# Polarisation quantum defect of non-penetrating states

## Statement

An electron with principal quantum number $n$ and orbital quantum number $l$ moves outside an ionic core of net charge $Z$ and static dipole polarisability $\alpha$. Atomic units are used: lengths are in Bohr radii $a_0$, energies in hartrees $E_\mathrm{h}$, and polarisabilities in $4\pi\varepsilon_0a_0^3$. Energies are counted from the ionisation limit. The results rest on five premises.

1. The core is infinitely heavy and has a spherically symmetric ground state. Spin, exchange and relativistic terms are omitted.
2. The core follows the electron adiabatically, and its response is taken in the dipole approximation and to second order in the electron's field.
3. Outside a core radius $r_c$ this response adds a term $V(r)$ to the Coulomb potential $-Z/r$. Inside $r_c$ the model keeps $-Z/r$ and sets $V=0$.
4. The state is non-penetrating: $l\ge1$, and the fraction $f$ of the hydrogenic mean value $\langle r^{-4}\rangle$ that comes from $r<r_c$ satisfies $f\ll1$. The formulas below are those of the limit $f\to0$.
5. Energies and quantum defects are taken to first order in $\alpha$.

With the abbreviations

$$K=l(l+1),\qquad D_l=\left(l-\tfrac12\right)l\left(l+\tfrac12\right)(l+1)\left(l+\tfrac32\right),$$

the polarisation term $V=-\alpha/(2r^4)$ shifts the hydrogenic level $-Z^2/(2n^2)$ by

$$\Delta E=-\frac{\alpha Z^4}{4}\,\frac{3n^2-K}{n^5D_l}.\tag{1}$$

The quantum defect $\delta$ and its Ritz coefficients are defined by

$$E=-\frac{Z^2}{2(n-\delta)^2},\qquad \delta=\delta_0+\frac{\delta_2}{(n-\delta_0)^2}+\dots,\tag{2}$$

so that a positive defect means stronger binding. The coefficients are

$$\delta_0=\frac{3\alpha Z^2}{4D_l},\qquad \frac{\delta_2}{\delta_0}=-\frac{l(l+1)}{3}.\tag{3}$$

For large $l$, $\delta_0$ approaches $3\alpha Z^2/[4(l+\tfrac12)^5]$ with a relative correction of order $l^{-2}$, and $3\alpha Z^2/(4l^5)$ with a relative correction of order $l^{-1}$.

Problems 1 to 4 prove (1) and (3), Problem 5 treats large $l$, and Problem 6 applies the result to a model of Si²⁺.

## Problem 1. The polarisation potential

Show that an electron held at a distance $r$ outside the core changes the energy of the core by $-\alpha/(2r^4)$.

**Solution.** Put the nucleus at the origin and the outer electron on the positive $z$ axis. Its repulsion with core electron $i$ has the multipole expansion $1/r+z_i/r^2+\dots$. The monopole terms and the nuclear attraction add up to $-Z/r$. The dipole terms add up to

$$H'=-\frac{d_z}{r^2},\qquad d_z=-\sum_i z_i,$$

which is the coupling of the core's dipole moment to a uniform field of strength $1/r^2$.

The core ground state $|0\rangle$ has definite parity, so the first-order term $\langle0|H'|0\rangle$ vanishes. With excited core states $|k\rangle$ and core energies $\mathcal E_k$, the second-order term is

$$V(r)=-\frac1{r^4}\sum_{k\ne0}\frac{|\langle k|d_z|0\rangle|^2}{\mathcal E_k-\mathcal E_0},$$

where the sum includes the continuum. The static polarisability is defined by the energy change $-\alpha F^2/2$ in a uniform field $F$. It is therefore twice the sum above, and it is positive because every denominator is positive. Hence

$$V(r)=-\frac{\alpha}{2r^4}.\tag{4}$$

By premise 2 this energy acts as a potential for the outer electron.

## Problem 2. The mean value of $r^{-2}$

Show that in a hydrogenic state

$$\langle r^{-2}\rangle=\frac{Z^2}{n^3\left(l+\tfrac12\right)}.\tag{5}$$

**Solution.** Let $u(r)$ be $r$ times the radial wave function, real and normalised by $\int_0^\infty u^2\,dr=1$. It is an eigenfunction of

$$H_l=-\frac12\frac{d^2}{dr^2}+\frac{l(l+1)}{2r^2}-\frac Zr$$

with eigenvalue $-Z^2/[2(n_r+l+1)^2]$. Here $n_r$ is the number of radial nodes and $n=n_r+l+1$.

The radial equation has this eigenvalue for non-integer positive $l$ as well, because the termination of its power series fixes $n-l-1=n_r$ whether or not $l$ is an integer. One may therefore differentiate with respect to $l$ at fixed $n_r$. The Hellmann–Feynman theorem, which holds for a normalised, non-degenerate eigenstate, equates the mean of $\partial H_l/\partial l$ to the derivative of the eigenvalue:

$$\left(l+\tfrac12\right)\langle r^{-2}\rangle=\frac{Z^2}{n^3}.$$

Division by $l+\tfrac12$ gives (5).

## Problem 3. The mean value of $r^{-4}$

Derive a recursion between the mean values of successive powers of $r$, and show that for $l\ge1$

$$\langle r^{-4}\rangle=\frac{Z^4\,(3n^2-K)}{2n^5D_l}.\tag{6}$$

**Solution.** Write the radial equation as

$$u''=gu,\qquad g=\frac K{r^2}-\frac{2Z}r+\frac{Z^2}{n^2}.$$

The density $w=u^2$ has $w'=2uu'$ and $w''=2u'^2+2gw$. A further differentiation gives

$$w'''=4w'g+2wg'.$$

Multiply by $r^s$ and integrate from zero to infinity, with three integrations by parts on the left and one in the first term on the right. At infinity the boundary terms vanish exponentially. At the origin $w\propto r^{2l+2}$, so they behave as $r^{2l+s}$ and vanish if $2l+s>0$. Under this condition

$$-s(s-1)(s-2)\langle r^{s-3}\rangle=-4\langle sr^{s-1}g\rangle-2\langle r^sg'\rangle .$$

Inserting $g$ and $g'=-2K/r^3+2Z/r^2$ and collecting powers gives Kramers' recursion,

$$(s-1)\left[4l(l+1)-s(s-2)\right]\langle r^{s-3}\rangle-4Z(2s-1)\langle r^{s-2}\rangle+\frac{4Z^2s}{n^2}\langle r^{s-1}\rangle=0.$$

For $l\ge1$ both $s=0$ and $s=-1$ are allowed. The choice $s=0$ gives

$$\langle r^{-3}\rangle=\frac ZK\langle r^{-2}\rangle,$$

and the choice $s=-1$ gives

$$\left[4l(l+1)-3\right]\langle r^{-4}\rangle=6Z\langle r^{-3}\rangle-\frac{2Z^2}{n^2}\langle r^{-2}\rangle=\frac{2Z^2(3n^2-K)}{n^2K}\langle r^{-2}\rangle .$$

Now $4l(l+1)-3=4(l-\tfrac12)(l+\tfrac32)$, so that $\left[4l(l+1)-3\right]K\,(l+\tfrac12)=4D_l$. Substituting (5) yields (6). For $l=0$ the integrand $w/r^4$ grows as $r^{-2}$ at the origin and the mean value diverges, which is why premise 4 requires $l\ge1$.

## Problem 4. Level shift and Ritz coefficients

Prove (1) and (3), and find the order of the levels within one shell $n$.

**Solution.** The unperturbed shell is degenerate in $l$ and in the magnetic quantum number $m$. A central perturbation commutes with the orbital angular momentum, so it is diagonal in the states $|nlm\rangle$ of the shell, and its diagonal elements are the first-order shifts. By premise 3 the potential (4) acts for $r>r_c$, which gives

$$\Delta E=-\frac\alpha2\,(1-f)\,\langle r^{-4}\rangle,\qquad f=\frac{1}{\langle r^{-4}\rangle}\int_0^{r_c}\frac{u^2}{r^4}\,dr .$$

For $f\to0$, inserting (6) gives (1). At finite $r_c$, $f$ is the fraction by which the model's first-order shift falls short of (1).

To first order in $\delta$, definition (2) reads

$$E=-\frac{Z^2}{2n^2}-\frac{Z^2\delta}{n^3}.$$

Hence $\delta=-n^3\Delta E/Z^2$, or

$$\delta=\frac{3\alpha Z^2}{4D_l}\left(1-\frac{K}{3n^2}\right).\tag{7}$$

Both $\delta_0$ and $\delta_2$ are of order $\alpha$, so replacing $n-\delta_0$ by $n$ in the Ritz series changes $\delta$ at order $\alpha^2$. Comparison of the powers of $1/n^2$ in (2) and (7) then gives

$$\delta_0=\frac{3\alpha Z^2}{4D_l},\qquad \delta_2=-\frac{\alpha Z^2K}{4D_l},$$

which is (3). The higher Ritz coefficients vanish in first order, and the ratio $\delta_2/\delta_0$ contains neither $\alpha$ nor $Z$.

Since $l\le n-1$ implies $K<n^2$, the bracket in (7) lies between $\tfrac23$ and 1. The defect is thus positive and rises towards $\delta_0$ along a series of fixed $l$. At fixed $n$ the bracket falls and $D_l$ grows with $l$. The levels of a shell therefore rise with $l$, and all lie below the hydrogenic energy.

## Problem 5. Large $l$ and the classical orbit

Show that Bohr–Sommerfeld quantisation with the Langer angular momentum $\lambda=l+\tfrac12$ gives

$$\delta^{\mathrm{sc}}=\frac{3\alpha Z^2}{4\lambda^5}\left(1-\frac{\lambda^2}{3n^2}\right)\tag{8}$$

for an orbit that stays outside $r_c$, and compare this with (3).

**Solution.** Write $E=-Z^2/(2n_*^2)$ with $n_*=n-\delta$. The quantisation condition between the turning points of the orbit is

$$S=\int p\,dr=\pi\left(n_r+\tfrac12\right),\qquad p^2=2E+\frac{2Z}r-\frac{\lambda^2}{r^2}-2V .$$

For $V=0$ the integral is the radial Kepler action $\pi(n_*-\lambda)$. If $V$ adds $\Delta S$ at fixed energy, the condition becomes $n_*=n-\Delta S/\pi$, so that $\delta^{\mathrm{sc}}=\Delta S/\pi$.

The displacement of the turning points does not contribute in first order, because $p$ vanishes there. Thus $\Delta S=-\int V\,dr/p=-\int V\,dt$, taken over half a period of the unperturbed ellipse. With the polar angle $\varphi$ measured from the point of closest approach and the eccentricity $\epsilon$, that ellipse obeys

$$\frac1r=\frac Z{\lambda^2}(1+\epsilon\cos\varphi),\qquad \epsilon^2=1-\frac{\lambda^2}{n_*^2},\qquad dt=\frac{r^2}{\lambda}\,d\varphi .$$

It follows that

$$\delta^{\mathrm{sc}}=\frac{\alpha Z^2}{2\pi\lambda^5}\int_0^\pi(1+\epsilon\cos\varphi)^2\,d\varphi=\frac{\alpha Z^2}{2\lambda^5}\left(1+\frac{\epsilon^2}2\right).$$

Setting $n_*=n$, as first order allows, gives (8). The factor $Z^2/\lambda^4$ comes from $1/r^2$ on the orbit, and the remaining $1/\lambda$ from the conversion of time into angle.

The five factors of $D_l$ are placed symmetrically about $\lambda$, so

$$D_l=\lambda\left(\lambda^2-\tfrac14\right)(\lambda^2-1)=\lambda^5\left(1-\frac5{4\lambda^2}+\frac1{4\lambda^4}\right).$$

Expansion in $l$ gives instead $D_l=l^5\,[1+5/(2l)+\dots]$. The large-$l$ forms $3\alpha Z^2/(4\lambda^5)$ and $3\alpha Z^2/(4l^5)$ equal $\delta_0$ multiplied by $D_l/\lambda^5$ and $D_l/l^5$ respectively. Their relative corrections are therefore of order $l^{-2}$ and $l^{-1}$, as stated.

## Problem 6. High-$l$ states of Si²⁺

A Si²⁺ ion with one highly excited electron has a Si³⁺ core, so $Z$ = 3. Describe the core by premises 1 to 3, with an assumed polarisability of 7 atomic units and an assumed radius $r_c$ = 2 $a_0$. All results below belong to this model. Consider the states with $n$ = 10 and $l$ from 5 to 8.

(a) Check premise 4.

(b) Find the Ritz coefficients, the defects and the level shifts, and compare the two large-$l$ forms with $\delta_0$ at $l=5$.

(c) Find the frequencies of the intervals between neighbouring $l$. What polarisability would follow from a hypothetical reading of 320 GHz for the interval between $l=5$ and $l=6$?

**Solution.** (a) The inner turning point of the radial equation is the smaller root of $g=0$,

$$r_-=\frac{n^2}{Z}\left(1-\sqrt{1-\frac K{n^2}}\right).$$

It grows with $l$ and equals 5.44 $a_0$ for $l=5$, so the core lies in the classically forbidden region of all four states.

With $x=2Zr/n$, the hydrogenic function is $u\propto x^{l+1}e^{-x/2}L_{n-l-1}^{2l+1}(x)$, where $L_{n-l-1}^{2l+1}$ is the associated Laguerre polynomial of degree $n-l-1$. Hence

$$f=\frac{\int_0^{x_c}x^{2l-2}e^{-x}\left[L_{n-l-1}^{2l+1}(x)\right]^2dx}{\int_0^\infty x^{2l-2}e^{-x}\left[L_{n-l-1}^{2l+1}(x)\right]^2dx},\qquad x_c=\frac{2Zr_c}{n}.$$

Numerical integration gives $f$ = 9.0 × 10⁻⁴, 8.7 × 10⁻⁶, 3.2 × 10⁻⁸ and 4.6 × 10⁻¹¹ for $l$ = 5, 6, 7 and 8. Each value is below one per cent, so premise 4 is met.

(b) For $Z=3$, equation (3) becomes $\delta_0=27\alpha/(4D_l)$. Equations (3), (7) and (1) give the following values, with the shifts expressed as wavenumbers.

| $l$ | $\delta_0$ | $\delta_2/\delta_0$ | $\delta$ at $n$ = 10 | $\Delta E/hc$ (cm⁻¹) |
|---|---|---|---|---|
| 5 | 0.00979 | -10.0 | 0.00881 | −17.4 |
| 6 | 0.00420 | -14.0 | 0.00361 | −7.13 |
| 7 | 0.00204 | -18.7 | 0.00166 | −3.27 |
| 8 | 0.00108 | -24.0 | 8.24 × 10⁻⁴ | −1.63 |

At $l=5$ the form with $(l+\tfrac12)^5$ gives 0.959 times $\delta_0$, and the form with $l^5$ gives 1.54 times $\delta_0$. The first is the closer of the two.

The comparison of the two large-$l$ forms with $\delta_0$ is extended to $l=8$ in the figure, with $l$ treated as continuous, $Z$ = 3 and $\alpha$ = 7 atomic units. While $\delta_0$ falls by a factor of 9.0, the form with $(l+\tfrac12)^5$ stays just below it and the form with $l^5$ remains well above it. The defect (7) at $n$ = 10 is also shown; it lies below $\delta_0$ by the fraction $K/(3n^2)$, which grows with $l$.

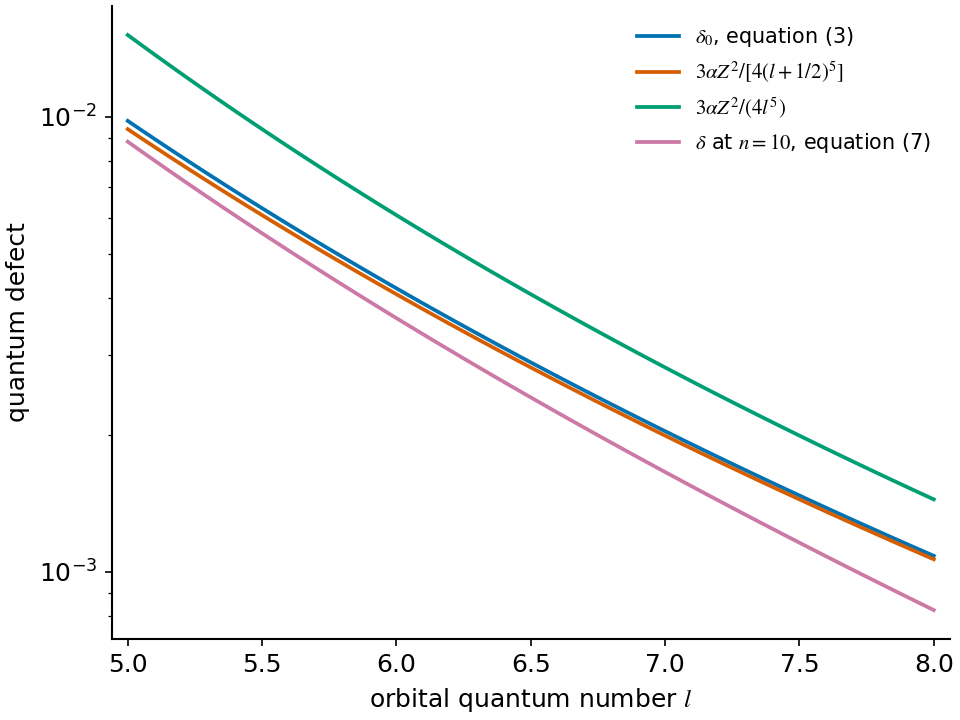

(c) The hydrogenic energy cancels within a shell, so the interval between $l$ and $l+1$ has the frequency

$$\nu_{l,l+1}=\frac{E_\mathrm{h}}{h}\,\frac{\alpha Z^4}{4n^5}\left[\frac{3n^2-l(l+1)}{D_l}-\frac{3n^2-(l+1)(l+2)}{D_{l+1}}\right],$$

with $\alpha$ in atomic units and $h$ the Planck constant. The model gives $\nu_{5,6}$ = 308 GHz, $\nu_{6,7}$ = 116 GHz and $\nu_{7,8}$ = 49.3 GHz.

Each interval is proportional to $\alpha$. The ratio $\nu_{5,6}/\nu_{6,7}$ = 2.66 is therefore independent of the assumed polarisability, while a single interval determines $\alpha$. The lowest of the three intervals has the slope $\nu_{5,6}/\alpha$ = 44.0 GHz per atomic unit, where lowest refers to $l$. The hypothetical reading of 320 GHz thus corresponds to a core polarisability of 7.27 atomic units.